SIGMA BOND ORDER FROM THE SECOND MOMENT: THE ORIGIN OF TERSOFF-TYPE ANGULAR TERMS

Model and conventions

Each atom carries one s orbital and three p orbitals. The orbitals are real and orthonormal, and independent electrons move under a tight-binding Hamiltonian H. Four premises define the model.

(P1) The s and p orbitals have the same on-site energy, which is the zero of energy.

(P2) Bonded atoms are coupled by the two-centre integrals ssσ = −h, spσ ≥ 0 and ppσ = ph, with h > 0. The π integrals are set to zero. The scale h depends on the bond length, while the ratio p = ppσ/|ssσ| ≥ 0 is the same for all bonds.

(P3) The network has no rings with an odd number of atoms. It therefore splits into two sublattices, with every bond joining one to the other.

(P4) The temperature is zero and the orbitals are half filled, with four electrons per atom.

Signs follow Slater and Koster. With both p orbitals pointing in the direction from atom i to atom j, ⟨s_i|H|s_j⟩ = ssσ, ⟨s_i|H|p_j⟩ = spσ, ⟨p_i|H|s_j⟩ = −spσ and ⟨p_i|H|p_j⟩ = ppσ.

Problem 1. One hybrid at each end of a bond

Find the value of spσ for which a single orbital on each atom carries the whole σ coupling of a bond. Find these orbitals and the integral between them.

Solution. Reverse the p orbital on j, so that the two p orbitals point at each other. With rows (s_i, p_i) and columns (s_j, p_j), the coupling block is

  [ −h      −spσ ]
  [ −spσ    −ph  ]

A single orbital on each side carries the coupling when this block has rank one. Its determinant ph² − (spσ)² must then vanish. We adopt this condition as a further premise:

(P5) spσ = h√p, the geometric mean of |ssσ| and ppσ.

The block now equals −h times the outer product of the vector (1, √p) with itself. Normalising this vector gives the hybrid on atom i that points at atom j,

  |ij⟩ = (|s_i⟩ + √p |p_i(n_ij)⟩)/√(1 + p),   (1)

where p_i(n_ij) is the p orbital along the unit vector n_ij from i to j. The hybrids |ij⟩ and |ji⟩ are coupled by the bond integral

  β_ij = −(1 + p)h_ij = −(|ssσ| + ppσ),   (2)

which is negative. Adding the blocks of all bonds gives

  H = Σ_bonds β_ij (|ij⟩⟨ji| + |ji⟩⟨ij|).   (3)

Problem 2. The angular function and the second moment

Let θ_jik be the angle at atom i between its bonds to j and to k. Find the overlap of the two hybrids on i, and then the second moment ⟨ij|H²|ij⟩.

Solution. The s parts of the two hybrids overlap by 1. The p orbitals transform as vectors, so they overlap by n_ij·n_ik = cos θ_jik. Equation (1) then gives ⟨ik|ij⟩ = g(θ_jik), with

  g(θ) = (1 + p cos θ)/(1 + p).   (4)

Hybrids on different atoms are orthogonal, but hybrids on the same atom overlap by g, and g(0) = 1. When H of equation (3) acts on |ij⟩, every bond of atom i therefore contributes:

  H|ij⟩ = β_ij |ji⟩ + Σ_(k≠j) β_ik g(θ_jik) |ki⟩.   (5)

The hybrids on the right sit on different atoms and are orthonormal. It follows that ⟨ji|H|ij⟩ = β_ij. The second moment is the squared norm of (5):

  ⟨ij|H²|ij⟩ = β_ij² (1 + Φ_i),   (6)

  Φ_i = Σ_(k≠j) g(θ_jik)² (β_ik/β_ij)².   (7)

Each term of Φ_i is a path that hops from i to a neighbour k and back, picking up one factor g on leaving and one on returning. The quantity Φ_j for the other end of the same bond is defined likewise, with the angles at j and the neighbours of j other than i.

Problem 3. Bond order, energy and two sum rules

Write |A⟩ = |ij⟩ and |B⟩ = |ji⟩. Define the bond order as Θ_ij = (N₊ − N₋)/2, where N₊ and N₋ are the electron numbers, counting both spins, in the combinations (|A⟩ ± |B⟩)/√2. Express Θ_ij through the eigenstates of H, and the band energy U through the bond orders. Find two sum rules for the weights that enter Θ_ij.

Solution. By (P1) and (P3), changing the sign of all orbitals on one sublattice turns H into −H. The levels thus come in pairs ±E, and the odd moments of H on any single hybrid vanish. At half filling the negative levels hold two electrons, the positive levels none, and levels at zero are given one each. The density matrix, summed over spin, is

  ρ = 1 − sgn(H), with sgn(0) = 0.

Since N± = (ρ_AA + ρ_BB)/2 ± ρ_AB, the bond order is ρ_AB. Let the real eigenstate n have energy E_n and amplitudes A_n and B_n on the two hybrids. With ⟨A|B⟩ = 0,

  Θ_ij = −Σ_n w_n sgn(E_n), where w_n = A_n B_n.   (8)

Inserting (3) into U = Tr(ρH) gives

  U = Σ_bonds 2β_ij Θ_ij.   (9)

The completeness of the eigenstates turns ⟨A|B⟩ = 0 and ⟨A|H|B⟩ = β_ij into the sum rules

  Σ_n w_n = 0 and Σ_n w_n E_n = β_ij.   (10)

Finally, (|A_n| − |B_n|)² ≥ 0 gives |w_n| ≤ (A_n² + B_n²)/2. The bond weight w_n therefore vanishes at every energy at which the mean on-site weight of the two hybrids vanishes.

Problem 4. Two-level recursion

Represent the mean on-site spectrum of A and B by a recursion (Lanczos) chain cut off after two levels. Use the result to find Θ_ij.

Solution. Start from |u₀⟩ = (|A⟩ + ι|B⟩)/√2, where ι² = −1. Because H is real and symmetric, the cross terms cancel in every moment μ_m = ⟨u₀|H^m|u₀⟩. Each μ_m is then the mean of the moments on A and on B. Problem 3 gives μ₁ = μ₃ = 0, and (6) gives

  μ₂ = β_ij² [1 + (Φ_i + Φ_j)/2].

The first recursion step is H|u₀⟩ = a₀|u₀⟩ + b|u₁⟩, with |u₁⟩ normalised and orthogonal to |u₀⟩. It yields a₀ = μ₁ = 0 and b = √μ₂. The energy of the second level is a₁ = ⟨u₁|H|u₁⟩ = μ₃/μ₂ = 0. Cutting the chain here leaves the Green function

  G₀₀(E) = 1/(E − b²/E) = ½ [1/(E − b) + 1/(E + b)].

The on-site spectrum has become two levels at ±b, each of weight ½. Problem 3 showed that bond weight needs on-site weight at the same energy, and we keep this property in the approximation:

(P6) Two-level closure: the on-site spectrum is replaced by the two levels ±b, and the bond weight is placed on the same two levels, subject to (10).

Call the two bond weights w₊ and w₋. The sum rules read w₊ + w₋ = 0 and b(w₊ − w₋) = β_ij, so that w± = ±β_ij/(2b). Equation (8) gives Θ_ij = w₋ − w₊ = |β_ij|/b. Written out, this is

  Θ_ij = [1 + (Φ_i + Φ_j)/2]^(−1/2)
       = [1 + ½ Σ_k g(θ_k)² (β_ik/β_ij)² + ½ Σ_l g(θ_l)² (β_jl/β_ij)²]^(−1/2).   (11)

Here k runs over the neighbours of i other than j, and l over the neighbours of j other than i. The angles θ_k and θ_l are those that their bonds make with the bond ij. Equation (11) holds under (P1) to (P6). It says that the bond order is the bond's own integral divided by the root-mean-square width of the spectrum seen by its two hybrids.

Problem 5. Coordination, saturation and the angular term

(a) Evaluate (11) for pure s bonds with z equal neighbours per atom. (b) Find when Θ_ij reaches 1. (c) Call a bond energy Tersoff-type if it is a pair attraction multiplied by (1 + ζ)^(−1/2), where ζ sums a function of bond lengths times a function of angle over the adjoining bonds. Show that (9) has this form, and find the energy per bond angle for small ζ and equal bond integrals.

Solution. (a) For p = 0, g = 1 at every angle. Then Φ_i = Φ_j = z − 1 and

  Θ = z^(−1/2).

There are z/2 bonds per atom, so (9) gives an energy per atom of −|β|√z. At fixed β, added neighbours weaken each bond while lowering the total energy.

(b) All terms in (7) are non-negative, so Θ_ij ≤ 1. The value 1 is reached when g vanishes for every adjoining bond, that is, when all these bonds make the angle θ₀ given by

  cos θ₀ = −1/p.   (12)

Such an angle exists for p ≥ 1. It is 180° for p = 1, 120° for p = 2 and 109.5° for p = 3, where (1) describes sp, sp² and sp³ hybrids. At this angle (5) reduces to H|A⟩ = β_ij|B⟩, and likewise H|B⟩ = β_ij|A⟩. The bond is then a closed two-level system with its bonding level filled, so Θ_ij = 1 follows even without (P6).

(c) By (9) and (11), the energy of a bond is −2|β_ij|(1 + ζ)^(−1/2) with ζ = (Φ_i + Φ_j)/2. The factor −2|β_ij| is the pair attraction, and the squared ratio of bond integrals in (7) is the function of bond lengths. For p > 0 the function of angle is

  g(θ)² = [p/(1 + p)]² (cos θ + 1/p)².   (13)

This is a parabola in cos θ. Its position and curvature are both fixed by the single ratio p.

For small ζ, (1 + ζ)^(−1/2) = 1 − ζ/2 to first order. With equal integrals each bond then contributes −2|β| + |β|(Φ_i + Φ_j)/2. Every angle enters twice, once for each of its two bonds. For N_b bonds, to first order in ζ,

  U = −2|β|N_b + |β| Σ_angles g(θ)².   (14)

The angular term is thus the energy cost of the overlap between hybrids that share an atom.

Problem 6. The honeycomb sheet without the closure

Consider an infinite planar honeycomb sheet with equal bond integrals β, bond angles of 120° and p > 0. Find its bond order Θ_band from (P1) to (P5), and compare it with (11) for small g.

Solution. With cos θ = −1/2,

  g = (2 − p)/[2(1 + p)].   (15)

The overlap matrix of the three hybrids on an atom has the eigenvalues 1 + 2g = 3/(1 + p) and, twice, 1 − g = 3p/[2(1 + p)]. All are positive, so the hybrids are independent and span the s orbital and the two in-plane p orbitals. The p orbital normal to the sheet stays at zero energy, holds one electron and adds nothing to U.

The case g = 0 was solved in Problem 5, so take g ≠ 0. Write an eigenstate as Σ c_ik |ik⟩ and its energy as E = βx. Define C_i = Σ_k c_ik and D_i = Σ_k c_ki, with k running over the neighbours of i. By (5), the coefficient of |ki⟩ in the eigenvalue equation obeys

  x c_ki = (1 − g)c_ik + g C_i.   (16)

Summing over k at fixed i, and then over i at fixed k, gives

  x D_i = (1 + 2g)C_i,
  x C_k = (1 − g)D_k + g Σ_i C_i.

For a Bloch wave on the honeycomb, the sum over the three neighbours multiplies C by f = ±|1 + exp(ιq₁) + exp(ιq₂)|, where q₁ and q₂ are the phases along the two lattice vectors. Hence

  f² = 3 + 2 cos q₁ + 2 cos q₂ + 2 cos(q₁ − q₂).

Eliminating D leaves

  x² − g f x − (1 − g)(1 + 2g) = 0.

The product of the two roots is negative, so their magnitudes add up to their difference, √[g²f² + 4(1 − g)(1 + 2g)]. Each root fixes a state through (16), except at the single wave vector with |f| = 3, which has no weight in a zone average. This accounts for two states per atom. The third has C = 0, and (16) then gives |x| = 1 − g.

Since Tr H = 0, the band energy is U = −Σ_n |E_n|. All bonds are equivalent, so by (9) the energy per atom is also −3|β|Θ_band. Equating the two expressions gives

  Θ_band = {1 − g + ⟨√[g²f² + 4(1 − g)(1 + 2g)]⟩}/3,   (17)

where the angle brackets denote the average over q₁ and q₂ from 0 to 2π.

To second order in g the square root is 2 + g + (f² − 9)g²/4, and ⟨f²⟩ = 3. Equation (11) with Φ_i = Φ_j = 2g² gives (1 + 2g²)^(−1/2). To this order, therefore,

  Θ_band = 1 − g²/2, while the two-level value is Θ = 1 − g².   (18)

Both reach 1 at g = 0 and fall off quadratically. On this sheet the closure gives the saturation point and the g² form of the leading angular term correctly, and it doubles the coefficient of that term.

Problem 7. The σ bonds of graphite

Treat graphite as planar honeycomb sheets with bond angles of 120°, stacked AB with two sheets per period c. The compiled lattice constants are a = 2.461 Å (Wikipedia, 300 K) and c = 6.7076 Å (Lebedeva 2016, 297 K). Take as assumed model parameters p = 1.5, h = 4 eV at the bond length, and a cutoff of 2 Å beyond which all integrals vanish. Find the σ bond order and the angular energy per atom, and examine how the bond order depends on p.

Solution. The bond length is a/√3 = 1.421 Å. The next distance within a sheet is a, and the sheets are c/2 = 3.354 Å apart. The cutoff lies above the bond length and below both other distances. Each atom thus has three equal bonds, the sheets are uncoupled, and (P3) holds.

Each bond has two adjoining bonds at each end, so Φ_i = Φ_j = 2g². Equations (11) and (15) give

  Θ = (1 + 2g²)^(−1/2) = [1 + (2 − p)²/(2(1 + p)²)]^(−1/2).   (19)

With the assumed parameters, the model has

  β = −10 eV,
  g = 0.100,
  b = |β|√(1 + 2g²) = 10.1 eV,
  Θ = 0.9901.

The saturation angle (12) is 131.8°, so the hybrids at 120° keep a positive overlap. Relative to saturated bonds with the same β, this overlap costs 3|β|(1 − Θ) = 0.296 eV per atom. The first-order form (14), with three angles per atom, gives 3|β|g² = 0.300 eV. The band solution (17) gives Θ_band = 0.9952 and a cost of 0.143 eV per atom. The two-level cost is 2.06 times the band cost, against the limit 2 that (18) gives for g → 0.

For several assumed values of p, equations (15), (19) and (17) give:

  p = 0.5:  g = 0.500,  Θ = 0.816,  Θ_band = 0.892
  p = 1:  g = 0.250,  Θ = 0.943,  Θ_band = 0.972
  p = 1.5:  g = 0.100,  Θ = 0.990,  Θ_band = 0.995
  p = 2:  g = 0,  Θ = 1,  Θ_band = 1
  p = 3:  g = -0.125,  Θ = 0.985,  Θ_band = 0.992

Between p = 1 and p = 3, g falls monotonically from 1/4 to −1/8. The two-level bond order over this whole range is therefore at least its value at p = 1, which is 0.943, and it saturates at p = 2.

Both bond orders rise steeply with p, reach 1 at p = 2, where the hybrids on an atom are orthogonal, and fall only slowly beyond it. The curves show the two-level result (19) and the band result (17) for the honeycomb sheet with equal bond integrals and bond angles fixed at 120°. Over the plotted range the closure lies below the band result except at saturation, and near that point it falls about twice as far below 1.

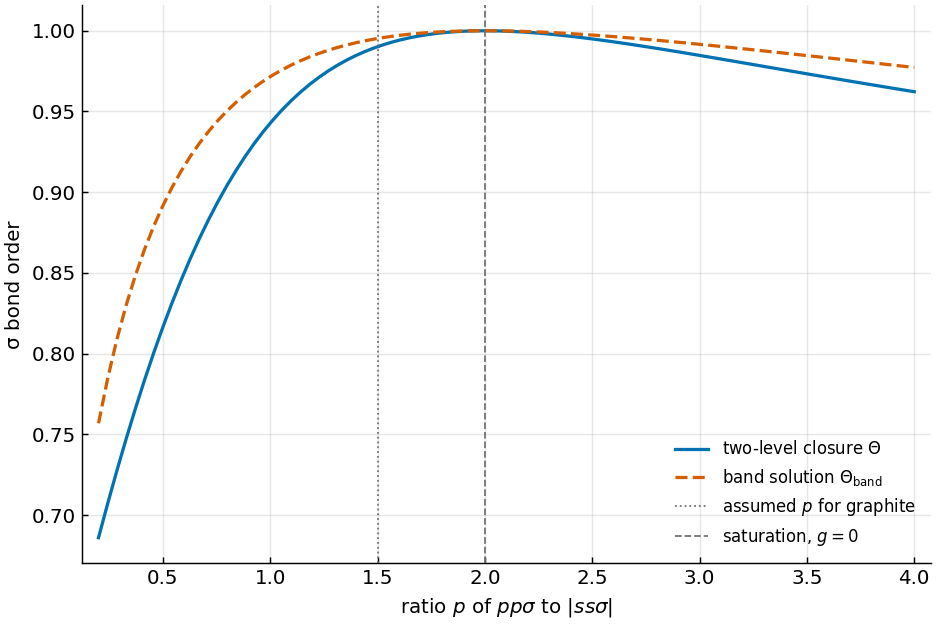

Pure s bonds with the same three neighbours would have Θ = 3^(−1/2) = 0.577. At the assumed p = 1.5, the angular factor reduces the contribution of each adjoining bond from 1 to g² = 0.010, and this raises the σ bond order of the graphite model to 0.990.